Ziman–Soffer specularity of a rough free surface: two derivations for shear phonons in a silicon membrane

1. The result and the conventions

A phonon that reaches the face of a free-standing membrane returns partly as a single mirror-reflected beam and partly as waves spread over other directions. The specular fraction p is the share of the incident energy flux that returns in the mirror direction. For a surface with Gaussian heights of rms value η and lateral features that are long in the sense defined below,

p = exp(−16π²η²cos²θ/λ²).

Here λ is the phonon wavelength and θ is the angle of incidence measured from the surface normal. At θ = 0 this is Ziman's form, exp(−16π²η²/λ²). At other angles it is Soffer's form. Section 4 derives it by averaging a diffraction integral. Section 5 derives it by adding material in thin layers and balancing energy.

The coordinates are x along [100], y along [010] and z along [001] of the silicon crystal. The solid fills z < h(x), where h has zero mean and does not depend on y. Waves carry the time factor exp(−iωt). The incident wave travels upward in the xz plane with wavenumber k = 2π/λ and components

K = k sinθ along x,
q = k cosθ along z,
k² = K² + q².

In these symbols the result is p = exp(−4q²η²). Angle brackets ⟨…⟩ denote an average over the surface. The surface is statistically uniform and its heights lose correlation over a finite distance, so for a long illuminated strip the average along x equals the average over the height distribution.

2. A phonon that obeys a scalar equation

Take a displacement u along y that depends on x and z only. In a cubic crystal with these axes, the stresses it produces are C₄₄∂u/∂x and C₄₄∂u/∂z. With mass density ρ, Newton's law reads

ρ ∂²u/∂t² = C₄₄(∂²u/∂x² + ∂²u/∂z²).

The wave therefore has the same speed v = √(C₄₄/ρ) in every direction of the xz plane, and λ = v/f at frequency f. Since h does not depend on y, reflection leaves the displacement along y, and no other polarization is generated.

The top surface is free of traction. If n is its outward normal, the boundary condition is

n·∇u = 0 on z = h(x).

For a flat surface at z = 0, the incident wave exp(iKx + iqz) and the reflected wave exp(iKx − iqz) satisfy this condition with equal amplitudes. The total displacement at the surface is then twice the incident one.

3. What counts as specular

Below the rough surface the reflected field is a sum of plane waves with lateral wavenumbers K′ and vertical wavenumbers q′ = √(k² − K′²). The flux through a plane of constant z carried by one such wave is proportional to q′ times its squared amplitude. For the mirror-reflected wave K′ = K and q′ = q. If its amplitude is R for an incident wave of unit amplitude, then

p = |R|².

The average must be taken over the amplitude first and the modulus squared afterwards. The reverse order would count the diffuse waves as well.

4. First derivation: the Kirchhoff integral and the phase average

Step 1. Write the reflected field as an integral over the surface. Let g be the outgoing Green function, which obeys (∇² + k²)g = −δ. Green's theorem, together with the traction-free condition, gives the reflected field as

u_r(x, z) = −∫ u(x′, h) (∂g/∂n′) dS′.

The term that contains ∂u/∂n′ has dropped out because it vanishes on a free surface.

Step 2. Expand g in plane waves. For a point below the whole surface,

g = (i/4π) ∫ (dK′/q′) exp[iK′(x − x′) + iq′(h − z)].

The normal derivative times the surface element is (∂/∂z′ − h′∂/∂x′)dx′, where h′ = dh/dx′ is the slope. Acting on the exponential, it produces the factor i(q′ + K′h′).

Step 3. Insert the Kirchhoff surface field. At each point the surface is replaced by its tangent plane, which doubles the incident wave:

u(x′, h) = 2 exp(iKx′ + iqh).

Multiplying the factors −2 · (i/4π) · i = 1/(2π), one obtains

u_r = (1/2π) ∫ dK′ exp(iK′x − iq′z) ∫ dx′ exp[i(K − K′)x′ + i(q + q′)h] (1 + K′h′/q′).

Step 4. Select the mirror direction. Setting K′ = K and q′ = q, the amplitude of the specular wave is the average along the surface

R = ⟨exp(2iqh)(1 + Kh′/q)⟩.

The slope term can be written as a total derivative:

h′ exp(2iqh) = (1/2iq) d/dx′ exp(2iqh).

Its integral depends on the two ends of the strip and stays bounded, so its average tends to zero as the strip grows. What remains is

R = ⟨exp(2iqh)⟩.

The exponent has a direct reading. A surface element raised by h lengthens the path down to a fixed plane and back, and the phase changes by 2qh = 4πh cosθ/λ.

Step 5. Average over the Gaussian heights. With the height density exp(−h²/2η²)/(η√(2π)), complete the square in the exponent:

−h²/(2η²) + 2iqh = −(h − 2iqη²)²/(2η²) − 2q²η².

The Gaussian integral over the shifted variable equals 1, so

R = exp(−2q²η²).

Step 6. Square the amplitude:

p = |R|² = exp(−4q²η²) = exp(−16π²η²cos²θ/λ²).

This completes the first derivation.

5. Second derivation: grow the roughness and balance the energy

This route uses neither the diffraction integral nor the Gaussian phase average. It starts from a flat surface, adds or removes thin layers of silicon, and asks how much specular energy each layer turns into diffuse waves.

Step 1. Find the load exerted by a thin layer. Let a layer of local thickness δ(x) lie on the surface, with kδ much smaller than 1. A negative δ means removed material. Per unit area the layer has mass ρδ. The solid below pulls on it with −C₄₄∂u/∂z, and neighbouring parts of the layer pull with the lateral force ∂/∂x(C₄₄δ ∂u/∂x). Newton's law for the layer, divided by C₄₄ and combined with ρω² = C₄₄k², gives to first order in δ

∂u/∂z = k²δu + ∂/∂x(δ ∂u/∂x).

If δ varies slowly along x, the last term is −K²δu, and the load becomes

∂u/∂z = q²δu.

Step 2. Find the reflection from the loaded surface. Measure height from the local surface. An incident wave of unit amplitude and a reflected wave of amplitude S satisfy the load condition when

iq(1 − S) = q²δ(1 + S).

Solving for S,

S = (1 + iqδ)/(1 − iqδ).

The numerator and denominator are complex conjugates, so |S| = 1. The layer neither absorbs nor supplies energy. For small δ, S = 1 + 2iqδ plus terms of order δ².

Step 3. Add the layer to a surface that is already rough. Write the reflected field just below the surface as r(x)exp(iKx − iqz), where r varies slowly. Its uniform part ⟨r⟩ is the specular amplitude, and the rest is diffuse. Before the new layer is added, the incident and reflected waves are equal at the local surface. Afterwards their ratio there is S. The layer therefore multiplies r(x) by S(x) at each position.

Step 4. Balance the energy. Choose the thickness of the new layer to be statistically independent of the surface already present. The specular amplitude then changes from ⟨r⟩ to

⟨Sr⟩ = ⟨S⟩⟨r⟩.

Independence ensures that the diffuse part of r, whose average is zero, returns nothing to the specular wave. Because ⟨|S|²⟩ = 1, the fraction of specular power that survives is

|⟨S⟩|² = 1 − ⟨|S − ⟨S⟩|²⟩.

The last term is the power the layer sends from the specular wave into diffuse waves. For a Gaussian layer of zero mean and variance σ², it equals 4q²σ² up to terms of order σ⁴.

Step 5. Add up the layers. Build the final surface from N independent Gaussian layers, each of variance σ² = η²/N. Variances of independent heights add, so the final heights are Gaussian with rms value η. The specular fraction is

p = (1 − 4q²η²/N)^N,

apart from corrections of order 1/N² inside the bracket. After N factors these contribute a relative change of order 1/N, which vanishes as N grows. Hence

p = exp(−4q²η²) = exp(−16π²η²cos²θ/λ²).

This completes the second derivation. It gives the exponent a physical meaning: 4q² is the fraction of specular power lost per unit of added height variance.

6. Numbers for a model membrane

The shear constant is C₄₄ = 79.51 GPa (compiled value, Oses 2018, temperature not stated). The density is an assumed 2300 kg/m³, and the wave speed is taken as independent of frequency. The speed of the model is then v = 5880 m/s. The rms roughness is an assumed 0.5 nm. The results belong to this model:

f = 0.2 THz: λ = 29.4 nm, p = 0.955 at normal incidence and 0.989 at 60°.
f = 0.5 THz: λ = 11.8 nm, p = 0.752 at normal incidence and 0.931 at 60°.
f = 0.8 THz: λ = 7.35 nm, p = 0.481 at normal incidence and 0.833 at 60°.

The two columns are linked by p(θ) = p(0)^(cos²θ), which follows from the exponent.

Step 6 of the first derivation, p = exp(−16π²η²cos²θ/λ²), is plotted here against frequency for the model membrane, with η = 0.5 nm and v = 5880 m/s held fixed. Both curves fall as the frequency rises, but at 60° a given specular fraction is reached only at twice the frequency needed at normal incidence.

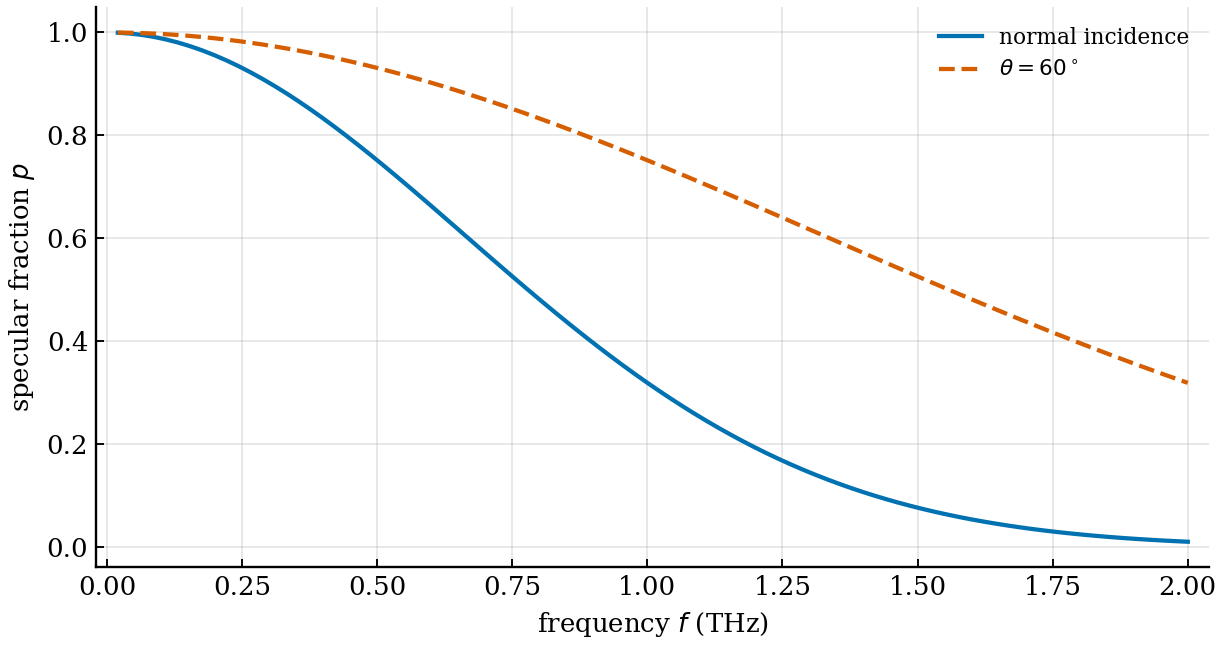

The layer construction can be followed with a finite number of steps. At 0.5 THz and normal incidence, 1000 layers, each treated with the full expression for S, give p = 0.7517. The exponential gives 0.7516. The amplitude of the specular wave is √p = 0.867, which must not be used in place of the power fraction.

The formula can also be turned into a roughness specification. To keep a specular fraction of at least p at angle θ, the roughness must satisfy

η ≤ λ√(ln(1/p))/(4π cosθ).

For p = 0.9 at 0.5 THz and normal incidence, the limit is η = 0.304 nm.

7. Guided modes of the membrane

Let the membrane have mean thickness d, with free faces at z = 0 and z = −d. A standing wave cos(qz) meets the condition at the upper face. At the lower face it requires sin(qd) = 0, so

q = nπ/d, with n = 0, 1, 2, …

Each mode with n ≥ 1 consists of an upward and a downward plane wave with cosθ = nλ/(2d). Such a mode propagates when f is above nv/(2d). If the face meets the premises of the derivations, inserting q gives the specular fraction per reflection:

pₙ = exp(−4π²n²η²/d²).

The frequency has cancelled. A higher frequency shortens the wavelength, but for a fixed n it also tilts the plane waves towards grazing incidence, and q stays the same.

For an assumed thickness of 50 nm, the mode n = 4 starts at 0.235 THz. At 0.5 THz its plane waves strike the faces at 61.9 degrees from the normal, and the specular fraction per reflection is 0.939.

8. What each route assumes

Both routes assume linear elasticity without absorption, a shear wave polarized along y, a surface that does not vary along y, and Gaussian heights on a statistically uniform surface.

The first route also assumes that the field at each surface point is twice the incident field. This is the tangent-plane premise: each point responds as part of a large flat face, and no part of the surface shadows another or sends it a reflected wave. The slope term needs no separate assumption, because it averages out in the mirror direction.

The second route assumes that the surface can be built from independent thin layers, and that the slopes and lateral variations are gentle. The slope must satisfy |h′| ≪ 1 and |h′|K ≪ q. Each lateral wavenumber G that takes part must satisfy G ≪ q and GK ≪ q². Under these conditions the vertical wavenumber is nearly the same for all reflected waves, and the local load is q²δ.

9. The grazing limit

For fixed η/λ, the formula tends to p = 1 as θ approaches 90°. The conditions of Section 8 hold up to this limit only if the lateral features grow long fast enough to keep GK ≪ q² while q goes to zero. A fixed corrugation breaks that condition.

To see the consequence, take h = a cos(Gx) with small a and keep the lateral term of the load. The flat-surface field at z = 0 is 2exp(iKx). The corrugation couples it to waves with K′ = K ± G, whose amplitudes are

R′ = ia(k² − KK′)/q′.

If q′ is real, the wave carries away the fraction

|R′|²q′/q = a²(k² − KK′)²/(qq′)

of the incident flux. If q′ is imaginary, it carries none. For G → 0 the two waves together remove 2a²q². Since η² = a²/2, this equals 4q²η², the first-order loss contained in the exponential.

Now keep G fixed between 0 and 2k and take θ close to 90°. At each angle short of grazing, a can be chosen small enough for the first-order calculation to apply. Then K is close to k, and the wave with K′ = K − G removes a fraction close to a²k²G²/(qq′). Relative to a², this first-order loss grows as 1/cosθ, whereas that of the exponential falls as cos²θ. At fixed a the first-order loss cannot be carried to θ = 90°, because it would exceed the incident flux.

For a corrugation period of 40 nm, a frequency of 0.5 THz and θ = 80°, the model gives GK/q² = 9.60, which is above 1. The wave with K + G does not propagate. The first-order diffuse loss is 13.5 times the value 4q²η² from the exponential, whatever the small amplitude a. At oblique incidence the rms height therefore does not by itself fix the specular fraction: the lateral length of the roughness must be checked as well.